# Why InCs⁺/GaCs⁺ ratios cancel matrix effects in InGaN

Under caesium bombardment, take each MCs⁺ ion (M = In or Ga) to form when a sputtered neutral atom M joins a Cs⁺ ion near the surface. In the steady state the count rates then obey

$$\frac{I(\mathrm{InCs^+})}{I(\mathrm{GaCs^+})}=K\,\frac{c_\mathrm{In}}{c_\mathrm{Ga}} ,$$

where $K$ does not contain the Cs⁺ yield or the total sputter yield. Two derivations follow, one from flux equations and one from counting pairs in single impacts.

**Conventions.** $c_M$ is the bulk atomic fraction among all host atoms (In, Ga and N). For In$_x$Ga$_{1-x}$N, $c_\mathrm{In}=x/2$ and $c_\mathrm{Ga}=(1-x)/2$, so $c_\mathrm{In}/c_\mathrm{Ga}=x/(1-x)$. Of all sputtered M atoms, a fraction $\eta_M$ leaves the surface as free neutral atoms. Of all MCs⁺ ions formed, a fraction $D_M$ is counted; it covers isotope selection, survival in flight, transmission and detection.

## Derivation 1: flux equations

**Step 1: the sputtered flux has the bulk composition.** Consider the altered layer that moves into the solid with the receding surface. It holds $N_M$ atoms of M per area. With host atom density $n$ and recession speed $v$, bulk material brings in $n c_M v$ per area and time, and the sputtered flux $J_M$ removes atoms:

$$\frac{dN_M}{dt}=n c_M v-J_M .$$

In the steady state $J_M=n c_M v$. Summed over the host species, the flux is $nv=Y\Phi$, where $\Phi$ is the primary ion flux and $Y$ the number of host atoms sputtered per primary ion. Hence

$$J_M=c_M Y\Phi .$$

This balance holds for any dependence of $J_M$ on the layer's composition. Preferential sputtering therefore changes $N_M$ but leaves the steady flux ratio equal to $c_\mathrm{In}/c_\mathrm{Ga}$.

**Step 2: association above the surface.** Let $j_M(z)$ be the flux of free neutral M at height $z$ and $J_+(z)$ that of free Cs⁺. At the surface $j_M(0)=\eta_M J_M$. With effective normal speeds $u_M$ and $u_+$, defined as flux over density, the densities are $j_M/u_M$ and $J_+/u_+$. An effective rate coefficient $k_M$ for forming a bound MCs⁺ ion gives the rate per volume

$$k_M\frac{j_M}{u_M}\frac{J_+}{u_+}=\kappa_M j_M J_+,\qquad \kappa_M=\frac{k_M}{u_M u_+} .$$

Let association take place in a zone of height $h$, with constant $\kappa_M$. Then

$$\frac{dj_M}{dz}=-\kappa_M j_M J_+,\qquad \frac{dJ_+}{dz}=-J_+\sum_i\kappa_i j_i ,$$

where $i$ runs over all neutral species that bind Cs⁺. Define the Cs⁺ exposure

$$\theta=\int_0^h J_+(z)\,dz .$$

The first equation integrates to $j_M(h)=j_M(0)\,e^{-\kappa_M\theta}$. Every M atom lost from the neutral stream has become an MCs⁺ ion, so the MCs⁺ flux is

$$F_M=j_M(0)\left(1-e^{-\kappa_M\theta}\right).$$

**Step 3: weak association.** For $\kappa_M\theta\ll1$ the bracket becomes $\kappa_M\theta$. With analysed area $A$, the count rate is

$$I(M\mathrm{Cs^+})=A D_M F_M=A\,D_M\,\eta_M\,\kappa_M\,\theta\,Y\Phi\,c_M .$$

If the Cs⁺ stream also loses a small fraction of its ions, $\theta=J_+(0)\,h$, and the signal is proportional to the product of the two fluxes $j_M(0)$ and $J_+(0)$. The ratio does not need this second condition, because both ions share the same $\theta$:

$$\frac{I(\mathrm{InCs^+})}{I(\mathrm{GaCs^+})}=K\frac{c_\mathrm{In}}{c_\mathrm{Ga}},\qquad K=\frac{D_\mathrm{In}\,\eta_\mathrm{In}\,\kappa_\mathrm{In}}{D_\mathrm{Ga}\,\eta_\mathrm{Ga}\,\kappa_\mathrm{Ga}} .$$

The area $A$, the exposure $\theta$, the yield $Y$ and the primary flux $\Phi$ have cancelled.

**Size of the next term.** Expanding both brackets to second order multiplies $K$ by $1+(\kappa_\mathrm{Ga}-\kappa_\mathrm{In})\theta/2$, to first order in $\theta$. Take a model with assumed values $\kappa_\mathrm{In}\theta=0.02$ and $\kappa_\mathrm{Ga}\theta=0.01$, and let a change of matrix multiply $\theta$ by an assumed factor of 3. At fixed neutral flux, the InCs⁺ signal is multiplied by 2.94, while the InCs⁺/GaCs⁺ ratio changes by −0.985 %, computed with the full brackets.

Step 3, weak association, is illustrated by plotting both signals and their ratio against the factor that multiplies $\theta$, each relative to its value at factor 1, for starting values $\kappa_\mathrm{In}\theta=0.02$ and $\kappa_\mathrm{Ga}\theta=0.01$ and fixed neutral flux. At small factors the signals rise almost in proportion to $\theta$ while the ratio stays nearly flat. Where $\kappa_\mathrm{In}\theta$ reaches 1, the ratio has fallen to 0.81 of its starting value, and the cancellation no longer holds.

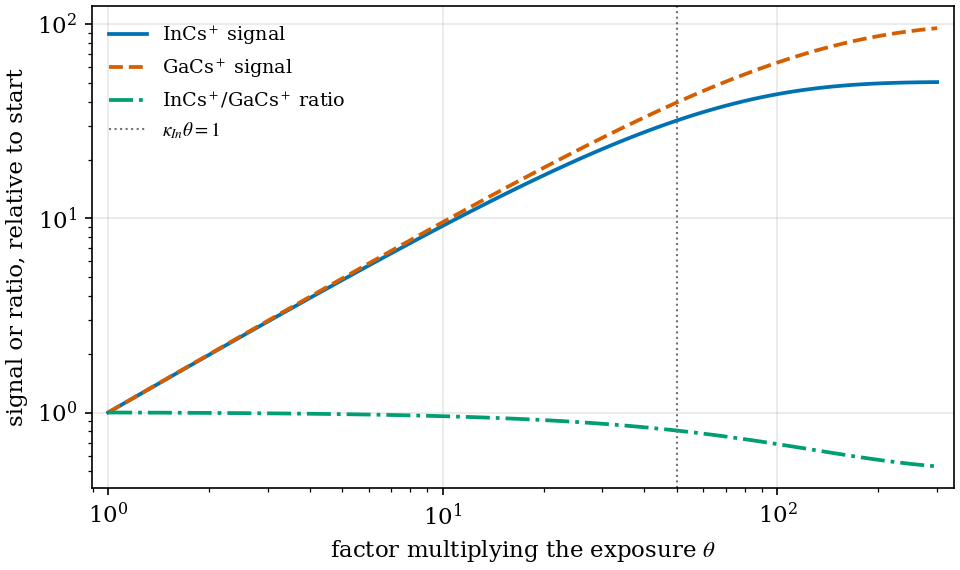

## Derivation 2: counting pairs in single impacts

This route follows what one primary ion ejects.

**Step 1: describe an impact.** In the steady state, an impact ejects $S$ host atoms, of which $S_M$ are M, and $C$ Cs⁺ ions. Both $S$ and $C$ vary from impact to impact and may be correlated. A given neutral M atom and a given Cs⁺ ion from the same impact form MCs⁺ with probability $b_M g$. Here $b_M$ belongs to the species, and $g$ describes the impact, such as how closely its fragments travel together.

**Step 2: average over species.** Let the mean composition of the ejected atoms be the same for all kinds of impact:

$$\langle S_M\,|\,S,C,g\rangle=p_M S .$$

Let each ejected M atom be neutral with probability $\eta_M$, whatever $S$, $C$ and $g$ are. The mean number of pairs of neutral M and Cs⁺, for given $S$, $C$ and $g$, is then $\eta_M p_M S C$. Expectations add even when events are correlated, so the mean number of MCs⁺ ions per impact is

$$m_M=b_M\,\eta_M\,p_M\,\langle g\,S\,C\rangle .$$

**Step 3: find $p_M$ by counting atoms.** After $Q$ impacts on area $A$, the surface has receded by a mean depth $d$. The mean content of the altered layer is constant in the steady state, so the atoms ejected equal, on average, those that entered it from the bulk:

$$Q\langle S_M\rangle=n c_M A d,\qquad Q\langle S\rangle=n A d .$$

Division gives $\langle S_M\rangle=c_M\langle S\rangle$. Averaging the premise of step 2 gives $\langle S_M\rangle=p_M\langle S\rangle$. Hence $p_M=c_M$.

**Step 4: form the ratio.** At $\Phi A$ impacts per time,

$$I(M\mathrm{Cs^+})=\Phi A\,D_M\,b_M\,\eta_M\,c_M\,\langle g\,S\,C\rangle .$$

The average $\langle gSC\rangle$ contains the sputter yield, the Cs⁺ yield and their correlation. It is common to both ions and cancels:

$$\frac{I(\mathrm{InCs^+})}{I(\mathrm{GaCs^+})}=K\frac{c_\mathrm{In}}{c_\mathrm{Ga}},\qquad K=\frac{D_\mathrm{In}\,\eta_\mathrm{In}\,b_\mathrm{In}}{D_\mathrm{Ga}\,\eta_\mathrm{Ga}\,b_\mathrm{Ga}} .$$

**A model with correlated yields.** Assume two equally frequent kinds of impact with $g=1$. One ejects 2 host atoms and 1 Cs⁺ ion; the other ejects 10 host atoms and 3 Cs⁺ ions. Then $\langle SC\rangle=16$, whereas $\langle S\rangle\langle C\rangle=12$. The single signal is thus not fixed by the product of the mean yields alone, yet the ratio keeps its form.

## Using the ratio

Write $r=I(\mathrm{InCs^+})/I(\mathrm{GaCs^+})$. Since $r=Kx/(1-x)$,

$$K=r_\mathrm{ref}\,\frac{1-x_\mathrm{ref}}{x_\mathrm{ref}},\qquad x=\frac{r}{K+r} .$$

As an exercise with made-up readings, let a reference layer with $x_\mathrm{ref}=0.10$ give $r_\mathrm{ref}=0.12$. Then $K=1.08$. A second layer, measured under the same settings with $r=0.30$, has $x=0.217$.

Differentiating $\ln x$ at fixed $K$ gives, for small errors,

$$\frac{\delta x}{x}=(1-x)\,\frac{\delta r}{r} .$$

A relative error of 2 % in $r$ therefore becomes 1.57 % in $x$ for the second layer.

**Why neutrals help.** Suppose M atoms leave either as neutrals or as M⁺ ions, with ionised fraction $\alpha_M$, so that $\eta_M=1-\alpha_M$. Let a change of matrix raise $\alpha_\mathrm{In}$ from an assumed 0.0001 to an assumed 0.01. The In⁺ yield per sputtered In atom is multiplied by 100, while $\eta_\mathrm{In}$, and with it $K$ if its other factors are fixed, falls by 0.990 %.

## What each route assumes

**Both routes** assume that:

- sputtering is steady, the composition is uniform over the depth that feeds the altered layer, and no M atoms escape from that layer into the bulk;
- MCs⁺ forms by association of neutral M with Cs⁺ alone;
- $D_\mathrm{In}/D_\mathrm{Ga}$ and $\eta_\mathrm{In}/\eta_\mathrm{Ga}$ are the same in the reference and the sample.

**Derivation 1** further assumes that:

- the encounter rate follows from the product of mean densities in smooth, one-dimensional streams;
- both species meet Cs⁺ in the same zone, with $\kappa_M$ constant across it;
- $\kappa_\mathrm{In}\theta$ and $\kappa_\mathrm{Ga}\theta$ are much smaller than one;
- $\kappa_\mathrm{In}/\kappa_\mathrm{Ga}$ does not depend on the matrix.

**Derivation 2** replaces these four premises by others:

- partners come from the same impact;
- the mean composition and the neutral fractions of the ejected atoms do not depend on $S$, $C$ or $g$;
- the pair probability factorises into $b_M$ and a common $g$;
- $b_\mathrm{In}/b_\mathrm{Ga}$ does not depend on the matrix.

The second route allows correlated yields, which the first leaves out. The first route shows how strong association can break the cancellation: when $\kappa_\mathrm{In}\neq\kappa_\mathrm{Ga}$, the ratio of the brackets $1-e^{-\kappa_M\theta}$ depends on $\theta$, and the matrix re-enters through the Cs⁺ exposure.